\section*{In-band power at the intermediate focus for anisotropic plasma emission}

The in-band power that a collector delivers to the intermediate focus is the product of five factors: drive power, conversion efficiency, collected fraction, mean mirror reflectivity and gas transmission. This page derives their product for a plasma whose radiant intensity varies as $1+a\cos\theta$ over the hemisphere facing the mirror. The result is
\begin{equation}
P = P_L\,C\,\bar R\,T\;
\frac{1-\cos Q+\tfrac{a}{2}\sin^2 Q}{1+\tfrac{a}{2}} .
\label{eq:result}
\end{equation}
The symbols are defined below.

\subsection*{Premises and conventions}

\textbf{Geometry.} The plasma is a point source at the first focus $F_1$ of a mirror shaped as a prolate ellipsoid of revolution. The second focus $F_2$ is the intermediate focus. The polar angle $\theta$ is measured at the plasma, from the axis that points from $F_1$ to the nearer vertex of the mirror. The direction $\theta=0$ therefore points at the centre of the mirror, and $F_2$ lies in the direction $\theta=\pi$. The mirror intercepts all directions with $0\le\theta\le Q$ at every azimuth $\varphi$, where $0<Q\le\pi/2$.

\textbf{Emission.} Let $J(\theta)$ be the time-averaged in-band radiant intensity, which is power per unit solid angle. On the hemisphere $0\le\theta\le\pi/2$, which faces the mirror, it is
\begin{equation}
J(\theta)=J_0\,(1+a\cos\theta),\qquad J_0>0,\quad a\ge-1 .
\label{eq:intensity}
\end{equation}
The condition on $a$ keeps $J$ non-negative on this hemisphere. A positive $a$ describes emission that is strongest towards the centre of the mirror, and $a=0$ describes isotropic emission.

\textbf{Conversion.} $P_L$ is the time-averaged drive power of the laser. The conversion efficiency $C$ is the in-band power emitted into the facing hemisphere, divided by $P_L$:
\begin{equation}
C=\frac{P_{\rm hem}}{P_L}.
\label{eq:conversion}
\end{equation}

\textbf{Mirror.} Reflection is specular. The fraction of in-band power reflected for a ray that left the plasma at angle $\theta$ is $R(\theta)$, independent of azimuth.

\textbf{Gas.} The buffer gas has uniform number density $n$ along all the rays. Its absorption cross-section $\sigma$ is constant over the in-band interval. Rays are straight between plasma, mirror and focus, and absorbed light is not returned to the beam. Gas absorption is the one loss besides that at the mirror.

\textbf{Counted power.} $P$ is the in-band power that reaches $F_2$ after one reflection from the mirror.

\subsection*{Step 1: fix the intensity scale}

The element of solid angle is $d\Omega=\sin\theta\,d\theta\,d\varphi$. Since $J$ does not depend on $\varphi$, the azimuthal integral gives $2\pi$, and the power emitted into the facing hemisphere is
\begin{equation}
P_{\rm hem}=2\pi J_0\int_0^{\pi/2}(1+a\cos\theta)\sin\theta\,d\theta .
\end{equation}
Substitute $u=\cos\theta$, so that $du=-\sin\theta\,d\theta$. The limits $\theta=0$ and $\theta=\pi/2$ become $u=1$ and $u=0$, and the minus sign reverses their order:
\begin{equation}
P_{\rm hem}=2\pi J_0\int_0^1(1+au)\,du
=2\pi J_0\left(1+\frac a2\right).
\label{eq:hemisphere}
\end{equation}
Equation \eqref{eq:conversion} says that this power equals $C P_L$. Because $a\ge-1$, the bracket is at least $1/2$ and may be divided out:
\begin{equation}
2\pi J_0=\frac{C P_L}{1+a/2}.
\label{eq:scale}
\end{equation}
The denominator of the final result comes from this normalisation. At fixed $C$, a larger $a$ redistributes a fixed hemispherical power and does not add to it.

\subsection*{Step 2: find the power that meets the mirror}

First leave out the gas. The power emitted into the cone $0\le\theta\le Q$ follows from the same substitution, now with the lower limit $\mu=\cos Q$:
\begin{align}
P_{\rm cone}&=2\pi J_0\int_\mu^1(1+au)\,du\nonumber\\
&=2\pi J_0\left[(1-\mu)+\frac a2(1-\mu^2)\right]\nonumber\\
&=2\pi J_0\left[1-\cos Q+\frac a2\sin^2Q\right].
\label{eq:cone}
\end{align}
The last line uses $1-\cos^2Q=\sin^2Q$. Dividing by \eqref{eq:hemisphere} gives the collected fraction of the hemispherical power,
\begin{equation}
\eta(a,Q)=\frac{P_{\rm cone}}{P_{\rm hem}}
=\frac{1-\cos Q+\frac a2\sin^2Q}{1+\frac a2}.
\label{eq:eta}
\end{equation}
At $Q=\pi/2$ the numerator equals the denominator, so $\eta=1$ for every permitted $a$. This agrees with the definition of $C$: a mirror that covers the whole facing hemisphere intercepts all the power counted in $C$.

\subsection*{Step 3: show that the gas transmission is the same for every ray}

A ray that leaves at angle $\theta$ travels a distance $r_1$ to the mirror and a distance $r_2$ from there to $F_2$. Let $\Lambda$ be the semi-major axis of the ellipsoid and $\epsilon$ its eccentricity, with $0<\epsilon<1$. The foci are $2\Lambda\epsilon$ apart. Since $F_2$ lies in the direction $\theta=\pi$, the law of cosines gives
\begin{equation}
r_2^2=r_1^2+4\Lambda^2\epsilon^2+4\Lambda\epsilon\,r_1\cos\theta .
\label{eq:cosines}
\end{equation}
An ellipsoid of revolution is the set of points for which the two focal distances have a fixed sum,
\begin{equation}
r_1+r_2=2\Lambda .
\label{eq:sum}
\end{equation}
Inserting $r_2=2\Lambda-r_1$ into \eqref{eq:cosines}, cancelling $r_1^2$ and dividing by $4\Lambda$ gives
\begin{equation}
\Lambda-r_1=\Lambda\epsilon^2+\epsilon\,r_1\cos\theta
\quad\Longrightarrow\quad
r_1=\frac{\Lambda(1-\epsilon^2)}{1+\epsilon\cos\theta}.
\label{eq:polar}
\end{equation}
The distance to the mirror thus grows with $\theta$, and the distance from the mirror to the focus shrinks by the same amount.

By the Beer--Lambert law, the first leg transmits the fraction $e^{-n\sigma r_1}$ and the second leg the fraction $e^{-n\sigma r_2}$. Their product is
\begin{equation}
T=e^{-n\sigma(r_1+r_2)}=e^{-2n\sigma\Lambda}.
\label{eq:gas}
\end{equation}
The angle $\theta$ has dropped out. For uniform gas, $T$ is one number for the whole collector and can be taken out of any integral over angle.

\subsection*{Step 4: add the reflectivity}

Specular reflection from the ellipsoid sends every ray from $F_1$ to $F_2$. The ring between $\theta$ and $\theta+d\theta$ therefore contributes
\begin{equation}
dP=2\pi J_0\,T\,R(\theta)\,(1+a\cos\theta)\sin\theta\,d\theta .
\label{eq:ring}
\end{equation}
Define the mean reflectivity with the emitted power as weight:
\begin{equation}
\bar R=
\frac{\displaystyle\int_0^Q R(\theta)(1+a\cos\theta)\sin\theta\,d\theta}
{\displaystyle\int_0^Q(1+a\cos\theta)\sin\theta\,d\theta}.
\label{eq:rbar}
\end{equation}
The denominator is positive, because $1+a\cos\theta>0$ for $0<\theta<\pi/2$ when $a\ge-1$. Integrating \eqref{eq:ring} from $0$ to $Q$ and using \eqref{eq:rbar} and \eqref{eq:cone} gives
\begin{equation}
P=T\,\bar R\,P_{\rm cone}
=2\pi J_0\,T\,\bar R\left[1-\cos Q+\frac a2\sin^2Q\right].
\end{equation}
Replacing $2\pi J_0$ by \eqref{eq:scale} yields \eqref{eq:result}, which completes the derivation.

\textbf{Non-uniform gas.} If the gas density varies in space, the transmission becomes a function $T(\theta)$, taken here as independent of azimuth. Let angle brackets denote the average with the weight used in \eqref{eq:rbar}, and let $\bar T=\langle T\rangle$. The integral of \eqref{eq:ring} then contains
\begin{equation}
\langle RT\rangle=\bar R\,\bar T
+\left\langle (R-\bar R)(T-\bar T)\right\rangle .
\label{eq:covariance}
\end{equation}
The product $\bar R\,\bar T$ suffices when the last term vanishes. It does so if either $R$ or $T$ is constant over the mirror. Otherwise $\langle RT\rangle$ takes the place of $\bar R\,T$ in \eqref{eq:result}.

\subsection*{What the anisotropy changes}

With $\mu=\cos Q$, the collected fraction \eqref{eq:eta} factorises:
\begin{equation}
\eta=(1-\mu)\,\frac{2+a(1+\mu)}{2+a}
=(1-\mu)\left(1+\frac{a\mu}{2+a}\right).
\label{eq:factor}
\end{equation}
The factor $1-\mu$ is the isotropic value, and the second bracket is the correction for anisotropy. Differentiation at fixed $Q$ gives
\begin{equation}
\frac{\partial\eta}{\partial a}=\frac{2\mu(1-\mu)}{(2+a)^2}.
\label{eq:slope}
\end{equation}
This is positive for $0<Q<\pi/2$. As $a$ rises from $-1$ without bound, $\eta$ rises from $(1-\mu)^2$ towards $1-\mu^2=\sin^2Q$. The upper limit is the collected fraction for $J\propto\cos\theta$.

The plot below shows $\eta$ against $Q$ for fixed anisotropies $a=-1$, 0 and 2, together with the limit $a\to\infty$. The curves separate at intermediate angles, where the anisotropy matters most, and meet again at $\eta=1$ when the mirror covers the whole facing hemisphere.

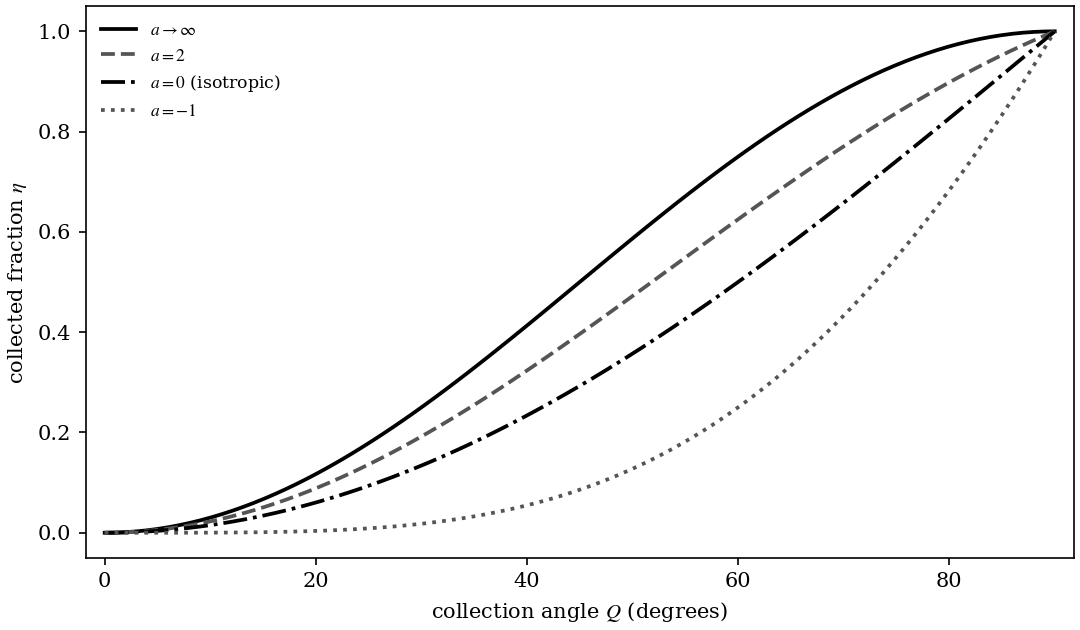

The complement of \eqref{eq:factor} is the fraction that passes outside the rim of the mirror:
\begin{equation}
1-\eta=\frac{\mu(2+a\mu)}{2+a}.
\label{eq:missed}
\end{equation}
This light leaves between $\theta=Q$ and $\theta=\pi/2$. Raising $a$ moves power from this band towards the axis, which is why the collected fraction increases.

\textbf{Central opening.} Suppose that the mirror has an opening for $0\le\theta<Q_i$, with $Q_i<Q$. The integral in \eqref{eq:cone} then starts at $\theta=Q_i$, and the numerator of \eqref{eq:eta} becomes
\begin{equation}
\cos Q_i-\cos Q+\frac a2\left(\sin^2Q-\sin^2Q_i\right).
\end{equation}
Both integrals in \eqref{eq:rbar} then also start at $Q_i$.

\textbf{Conversion quoted for the full sphere.} Let \eqref{eq:intensity} hold for $0\le\theta\le\pi$, which requires $-1\le a\le1$. The cosine term integrates to zero over the sphere, so the total emitted power is $4\pi J_0$. If $C_{4\pi}$ denotes this total divided by $P_L$, then \eqref{eq:hemisphere} gives
\begin{equation}
C=\frac{C_{4\pi}}{2}\left(1+\frac a2\right).
\label{eq:sphere}
\end{equation}
A full-sphere value has to be converted with \eqref{eq:sphere} before it enters \eqref{eq:result}. Inserting $C_{4\pi}$ directly in place of $C$ would overstate $P$ by the factor $4/(2+a)$.

\subsection*{Mean reflectivity for a linear profile}

Equation \eqref{eq:rbar} has a closed form when the reflectivity is linear in $\cos\theta$,
\begin{equation}
R(\theta)=R_0+R_1\cos\theta,
\label{eq:profile}
\end{equation}
with values between 0 and 1 on the mirror. Then $\bar R=R_0+R_1\langle u\rangle$, where $\langle u\rangle$ is the power-weighted mean of $u=\cos\theta$.

Equal intervals of $u$ correspond to equal solid angles. For a uniform distribution of $u$ between $\mu$ and 1, the mean is $u_0=(1+\mu)/2$ and the variance is $v=(1-\mu)^2/12$. The mean of $u^2$ is therefore $u_0^2+v$. With the weight $1+au$ one obtains
\begin{equation}
\langle u\rangle=\frac{u_0+a(u_0^2+v)}{1+au_0}
=u_0+\frac{av}{1+au_0}.
\end{equation}
Inserting $u_0$ and $v$ gives
\begin{equation}
\bar R=R_0+R_1\left[\frac{1+\mu}{2}
+\frac{a(1-\mu)^2}{6\,[2+a(1+\mu)]}\right].
\label{eq:rlinear}
\end{equation}
The first term in the bracket belongs to the plain solid-angle average. The second is the shift caused by anisotropic emission. For $a>0$ and $R_1>0$ the shift is positive, because more of the light meets the part of the mirror with higher reflectivity.

\subsection*{Numerical illustration}

A tin plasma is driven by a CO$_2$ laser with $P_L=20$ kW. The conversion efficiency into the facing hemisphere is $C=5\,\%$, and the mirror collects up to $Q=78^\circ$ without a central opening. The remaining parameters are assumed, so the resulting power is that of the model:
\begin{itemize}
\item assumed anisotropy $a=0.5$;
\item assumed reflectivity profile \eqref{eq:profile} with $R_0=0.4$ and $R_1=0.1$;
\item assumed optical depth of the gas $2n\sigma\Lambda=0.1$ along the complete path.
\end{itemize}

The hemispherical in-band power is $CP_L=1000$ W. With $\cos Q=0.2079$, equation \eqref{eq:eta} gives
\begin{equation}
\eta=0.8250,
\end{equation}
so that, before gas absorption, 175 W of the hemispherical power is directed outside the rim. Equations \eqref{eq:rlinear} and \eqref{eq:gas} give
\begin{equation}
\bar R=0.4624,\qquad T=0.9048.
\end{equation}
The power at the intermediate focus is therefore
\begin{equation}
P=P_L\,C\,\bar R\,T\,\eta=345\ \text{W}.
\end{equation}

Setting $a=0$ while keeping $P_L$, $C$, $Q$, the reflectivity profile and the gas unchanged gives 330 W. The assumed anisotropy thus raises the delivered power by 4.6\,\%. This gain combines the larger collected fraction from \eqref{eq:factor} with the larger mean reflectivity from \eqref{eq:rlinear}.